\section*{How the anti-Bragg signal of an Fe(001) rod responds to change}

\subsection*{The question}

An Fe(001) electrode for a magnetic memory stack is grown by molecular-beam epitaxy while an X-ray detector records the specular reflection. The intensity as a function of the momentum transfer along the surface normal is the specular crystal truncation rod. The detector sits at the first anti-Bragg point of this rod, where neighbouring atomic layers scatter in opposite phase. The surface starts flat, at 300 K.

Does the signal rise or fall, and by how much, when one of the following changes is made to this starting state?

\begin{enumerate}
\item The momentum transfer is raised or lowered by 20\,\%.
\item A quarter, a half or a whole atomic layer is deposited, and each layer fills before the next one starts.
\item The same amounts are deposited, but no atom can cross a step.
\item The top layer moves outward or inward by 5\,\% of the layer spacing.
\item The crystal is heated to 600 K at fixed momentum transfer.
\end{enumerate}

\subsection*{Premises and conventions}

The scattering is taken as kinematic: the wave is scattered once, and refraction is left out. The electrode is treated as semi-infinite. The $z$ axis points out of the crystal, and an atom at height $z$ contributes the phase factor $e^{iqz}$. For wavelength $\lambda$ and glancing angle $\psi$, the momentum transfer is $q=(4\pi/\lambda)\sin\psi$.

Islands and terraces are taken as small against the coherently illuminated area, so their amplitudes add. The detector records the sharp specular component without diffuse scattering. We write $A$ for the mean amplitude per surface unit cell and $I=|A|^2$ for the intensity, with geometrical and polarisation factors divided out.

A body-centred cubic crystal with cube edge $a$ consists, along [001], of single-atom layers with spacing $d=a/2$ and one atom per surface cell. Successive layers are offset sideways, but the offset adds no phase because the momentum transfer has no in-plane component. Every layer therefore has the same structure factor $F$, the thermally averaged scattering amplitude of one atom. The phase step between layers is
\begin{equation}
\phi=qd=\pi L, \qquad L=\frac{qa}{2\pi}.
\end{equation}
Bragg peaks lie at even $L$, the first being (002), and the first anti-Bragg point is $L=1$.

We assume a model spacing $d=0.14$ nm at the starting temperature; numbers that depend on it belong to the model. The anti-Bragg point is then at $q=\pi/d=22.4$ nm$^{-1}$, which for $\lambda=0.1$ nm means a glancing angle of 10.3 degrees.

\subsection*{The ideal rod and its minimum}

Put the layers at $z=-nd$ with $n=0,1,2,\dots$, and let absorption reduce the amplitude by a factor $e^{-\kappa}$ per layer of depth, with $\kappa>0$. The sum over layers is a geometric series:
\begin{equation}
A=F\sum_{n=0}^{\infty}e^{-n(\kappa+i\phi)}=\frac{F}{1-e^{-\kappa-i\phi}},
\qquad
|A|^2=\frac{|F|^2}{1-2e^{-\kappa}\cos\phi+e^{-2\kappa}}.
\end{equation}
From here on we take the weak-absorption limit $\kappa\to0$, with $\phi$ not a multiple of $2\pi$. Since $2-2\cos\phi=4\sin^2(\phi/2)$, the ideal crystal gives
\begin{equation}
A_{\mathrm{id}}=\frac{F}{1-e^{-i\phi}},
\qquad
I_{\mathrm{id}}(q)=\frac{|F|^2}{4\sin^2(qd/2)}.
\label{eq:rod}
\end{equation}
The squared sine reaches its largest value, 1, midway between Bragg peaks. There $I_{\mathrm{id}}/|F|^2$ has its minimum, and
\begin{equation}
I_0=\frac{|F|^2}{4}.
\end{equation}
The whole crystal scatters one quarter of the intensity that a single layer would scatter at the same $q$.

The predictions below use a second reading of this result. Removing the top layer leaves the same crystal, lowered by $d$, so
\begin{equation}
A_{\mathrm{id}}=F+e^{-i\phi}A_{\mathrm{id}}.
\label{eq:self}
\end{equation}
At $\phi=\pi$ this says $A_{\mathrm{id}}=F-A_{\mathrm{id}}$, or $A_{\mathrm{id}}=F/2$. In units of $F$, the top layer contributes $+1$ and everything below it contributes $-1/2$. We express each response as the ratio $R=I/I_0$ of the new intensity to the starting one.

\subsection*{Change 1: moving along the rod}

\textbf{Reasoning.} Set $L=1+\Delta L$ and assume that $F$ is constant over this interval. The denominator $|1-e^{-i\phi}|$ in Eq.~\eqref{eq:rod} is the length of a chord of the unit circle. At $\phi=\pi$ the chord is a diameter, so a move in either direction shortens it and raises the signal. To second order the chord shrinks by the fraction $(\pi\Delta L)^2/8$, and the intensity rises by twice that fraction. For $\Delta L=\pm0.2$ we expect a gain near 9.9\,\%.

\textbf{Calculation.} With $\phi=\pi(1+\Delta L)$, Eq.~\eqref{eq:rod} gives
\begin{equation}
R=\frac{1}{\cos^2(\pi\Delta L/2)}.
\label{eq:detune}
\end{equation}
The result is $R=1.106$ on both sides.

If $F$ is allowed to depend on $q$, the slope of the rod is
\begin{equation}
\frac{\partial\ln I_{\mathrm{id}}}{\partial q}
=\frac{\partial\ln|F|^2}{\partial q}-d\cot\frac{qd}{2}.
\end{equation}
The cotangent vanishes at the anti-Bragg point. When $|F|$ decreases with $q$, the intensity is thus still falling there, and its minimum lies at larger $q$ than the minimum of $I_{\mathrm{id}}/|F|^2$.

\subsection*{Change 2: depositing layer by layer}

\textbf{Reasoning.} New atoms sit one spacing above the old top layer and scatter in opposite phase to it. A coverage $\theta$, measured in layers, adds $-\theta$ to the starting amplitude $+1/2$. Adding material therefore lowers the signal at first. A quarter layer should halve the amplitude, and half a layer should cancel it. A full layer restores a flat surface and with it the starting intensity.

\textbf{Calculation.} Let all atoms occupy bulk sites, with no buried vacancies, and let $P_h$ be the fraction of the area whose top layer is at height $hd$. Each such region is an ideal crystal shifted by $hd$, so
\begin{equation}
A=A_{\mathrm{id}}\sum_h P_h\,e^{ih\phi}.
\label{eq:terrace}
\end{equation}
At $\phi=\pi$ the phase factor is $(-1)^h$, and
\begin{equation}
R=\left(P_{\mathrm{even}}-P_{\mathrm{odd}}\right)^2,
\label{eq:parity}
\end{equation}
where $P_{\mathrm{even}}$ and $P_{\mathrm{odd}}$ are the total area fractions at even and odd heights. During growth of the first layer, $P_0=1-\theta$ and $P_1=\theta$, which gives
\begin{equation}
R=(1-2\theta)^2, \qquad 0\le\theta\le1.
\label{eq:lbl}
\end{equation}
For $\theta=1/4$, $1/2$ and $1$, the response is $R=1/4$, $0$ and $1$.

Each later layer repeats this curve, because exchanging even and odd leaves Eq.~\eqref{eq:parity} unchanged. One oscillation of the signal corresponds to one atomic layer, which is half a cube edge. An oscillation period $\tau$ therefore means a growth rate $d/\tau$.

\subsection*{Change 3: blocking transport across steps}

\textbf{Reasoning.} Now the flux is uniform and every atom stays on the level where it lands. A small dose $\Delta\theta$ covers the fraction $\Delta\theta$ of every exposed level. It converts that fraction of the even area to odd, and the same fraction of the odd area to even. The difference $P_{\mathrm{even}}-P_{\mathrm{odd}}$ loses the fraction $2\Delta\theta$ of its value, and the intensity loses the fraction $4\Delta\theta$. This holds at every stage, so we expect an exponential decay with no recovery.

\textbf{Calculation.} Level $h$ gains area when level $h-1$ is covered and loses area when it is covered itself. With $\theta$ now the total deposit, $P_{-1}=0$ and a flat start,
\begin{equation}
\frac{\partial P_h}{\partial\theta}=P_{h-1}-P_h,
\qquad
P_h=\frac{\theta^h}{h!}\,e^{-\theta}.
\end{equation}
Inserting this Poisson distribution in Eq.~\eqref{eq:parity} gives
\begin{equation}
R=\left[e^{-\theta}\sum_{h=0}^{\infty}\frac{(-\theta)^h}{h!}\right]^2=e^{-4\theta}.
\label{eq:poisson}
\end{equation}
For $\theta=1/4$, $1/2$ and $1$, the response is $R=0.368$, 0.135 and 0.0183.

Equations~\eqref{eq:lbl} and \eqref{eq:poisson} both begin as $1-4\theta$, so the initial slope does not distinguish the two growth modes. At half a layer the surface with blocked steps is the brighter one. At one full layer it is dimmer by a factor of 55.

\subsection*{Change 4: displacing the top layer}

\textbf{Reasoning.} Move the top layer to $z=sd$, with $s>0$ meaning outward. Its contribution keeps unit length in the complex plane but turns through the angle $\pi s$. It started directly opposite to the contribution $-1/2$ of the layers below, which is the orientation with the shortest sum. A turn in either direction lengthens the sum, so the signal rises for both signs of $s$. The change is even in $s$, and its scale is $(\pi s)^2$. For $s=\pm0.05$ this scale is 2.5\,\%, so we expect a gain of a few percent.

\textbf{Calculation.} Subtract the top layer from its ideal position and add it at the new one:
\begin{equation}
A=A_{\mathrm{id}}+F\left(e^{i\phi s}-1\right).
\end{equation}
Dividing by $A_{\mathrm{id}}$ and taking the squared modulus gives
\begin{equation}
\frac{I}{I_{\mathrm{id}}}
=1-8\sin\frac{\phi}{2}\,\sin\frac{\phi s}{2}\,\cos\frac{\phi(1-s)}{2}
+16\sin^2\frac{\phi}{2}\,\sin^2\frac{\phi s}{2}.
\label{eq:relax}
\end{equation}
At $\phi=\pi$ the cosine equals $\sin(\pi s/2)$, and
\begin{equation}
R=1+8\sin^2\frac{\pi s}{2}.
\end{equation}
Both directions give $R=1.049$, so the anti-Bragg signal does not reveal the sign of the displacement.

The sign appears elsewhere on the rod. To first order in $s$, Eq.~\eqref{eq:relax} becomes
\begin{equation}
\frac{I}{I_{\mathrm{id}}}\approx1-2s\,\phi\sin\phi.
\end{equation}
The linear term vanishes at $L=1$ but equals $-\pi s$ at $L=1/2$. At $L=1/2$ the full Eq.~\eqref{eq:relax} gives $I/I_{\mathrm{id}}=0.849$ for the outward move and 1.163 for the inward move.

\subsection*{Change 5: heating the crystal}

Heating changes both $F$ and $d$. For the vibrations we assume a harmonic Debye model, with the same mean-square displacement $\langle u^2\rangle$ along $z$ in every layer. The displacements are then Gaussian, and averaging $e^{iqu}$ gives
\begin{equation}
F=f\,e^{-q^2\langle u^2\rangle/2},
\label{eq:dw}
\end{equation}
where $f$ is the scattering amplitude of an atom at rest. For the expansion we assume that the substrate holds the in-plane spacing fixed and that the electrode responds elastically.

The compiled values for iron are a Debye temperature $\Theta_D=470$ K (Wikipedia), a linear expansion coefficient $\alpha=11.8$ ppm/K (Kaye and Laby, at 293 K), and elastic constants $C_{11}=232.2$ GPa and $C_{12}=135.6$ GPa (Sha 2006, at 300 K). The model holds them constant from $T_1=300$ K to $T_2=600$ K. The atomic mass is $M=55.845$ amu.

\textbf{Reasoning.} Expansion at fixed $q$ moves $\phi$ away from $\pi$. As in Change 1, this raises the signal, but at second order in the strain. Stronger vibrations reduce $|F|^2$ at first order in the increase of $\langle u^2\rangle$, so we expect a net fall. Equipartition gives $k_BT/(M\omega^2)$ for the mean-square displacement at frequency $\omega$. The Debye spectrum has the weight $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta_D/\hbar$, so the mean of $1/\omega^2$ is $3/\omega_D^2$. With $\Delta T=T_2-T_1$, the estimated loss is $3\hbar^2q^2\Delta T/(Mk_B\Theta_D^2)$, or 1.78\,\%.

\textbf{Calculation.} The quantum oscillator has the mean-square displacement $(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$. Averaging over the Debye spectrum with $y=\omega/\omega_D$ gives
\begin{equation}
\langle u^2\rangle_T=\frac{3\hbar^2}{2Mk_B\Theta_D}\int_0^1 y\,\coth\frac{\Theta_D\,y}{2T}\,\mathrm{d}y.
\end{equation}
The root-mean-square displacement grows from 0.0614~\AA{} to 0.0848~\AA.

The free surface carries no normal stress. With zero total strain in the plane, Hooke's law for the normal strain $\varepsilon$ reads
\begin{equation}
C_{11}(\varepsilon-\alpha\Delta T)-2C_{12}\,\alpha\Delta T=0,
\qquad
\varepsilon=\left(1+\frac{2C_{12}}{C_{11}}\right)\alpha\Delta T.
\end{equation}
The spacing grows by 0.77\,\%, and the phase step becomes $\pi(1+\varepsilon)$. Combining Eq.~\eqref{eq:dw} with Eq.~\eqref{eq:detune} for $\Delta L=\varepsilon$ gives
\begin{equation}
R=\frac{\exp\left[-q^2\left(\langle u^2\rangle_{T_2}-\langle u^2\rangle_{T_1}\right)\right]}{\cos^2(\pi\varepsilon/2)}.
\end{equation}
Vibrations remove 1.71\,\% of the signal. Expansion adds 0.015\,\%, less than a hundredth as much. The net response of the model is $R=0.983$.

\subsection*{The answers and their use in growth control}

\begin{center}
\begin{tabular}{lll}
\hline
Change & Signal & $R$ \\
\hline
Momentum transfer ($F$ held constant), $\pm20$\,\% & rises & 1.106 \\
Half a layer, layer by layer & vanishes & 0 \\
One layer, layer by layer & recovers & 1 \\
Half a layer, steps blocked & falls & 0.135 \\
One layer, steps blocked & falls & 0.0183 \\
Top layer displaced, $\pm5$\,\% & rises & 1.049 \\
Heating to 600 K & falls & 0.983 \\
\hline
\end{tabular}
\end{center}

The responses to Changes 1 to 4 contain neither the size of $F$ nor that of $d$. Under the stated premises they hold for any crystal built of equally spaced layers with equal structure factors.

A temperature change can be mistaken for a deposit. Read through Eq.~\eqref{eq:lbl}, the loss on heating corresponds to an apparent coverage $(1-\sqrt{R})/2$ of 0.0043 layer.

A detector set off the anti-Bragg point reduces the depth of the growth oscillations relative to the flat-surface signal. For $P_0=P_1=1/2$, Eq.~\eqref{eq:terrace} gives $I/I_{\mathrm{id}}=\cos^2(\phi/2)=\sin^2(\pi\Delta L/2)$. At $\Delta L=\pm0.2$ the half-layer signal is therefore 9.5\,\% of the flat-surface signal at the same $q$, even though growth proceeds layer by layer. A minimum above zero is thus no proof that more than two levels are exposed.

The plot below follows the signal, relative to that of the flat surface at the same $q$, while one layer is deposited. At $L=1$ the two growth modes start with the same slope, but the layer-by-layer signal vanishes at $\theta=1/2$ and recovers fully at $\theta=1$, whereas with blocked steps it decays to 0.0183. With the detector detuned by $\Delta L=\pm0.2$, the layer-by-layer minimum rises to 0.095, close to the value 0.135 for blocked steps at $L=1$, so it is the recovery that tells the two modes apart.

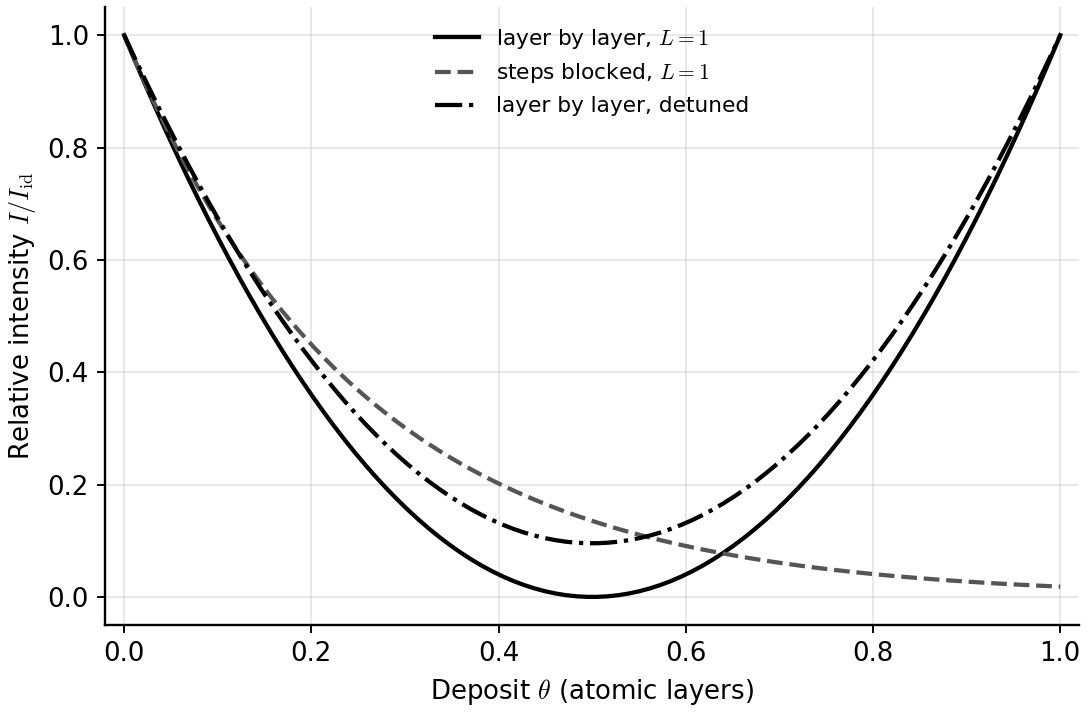

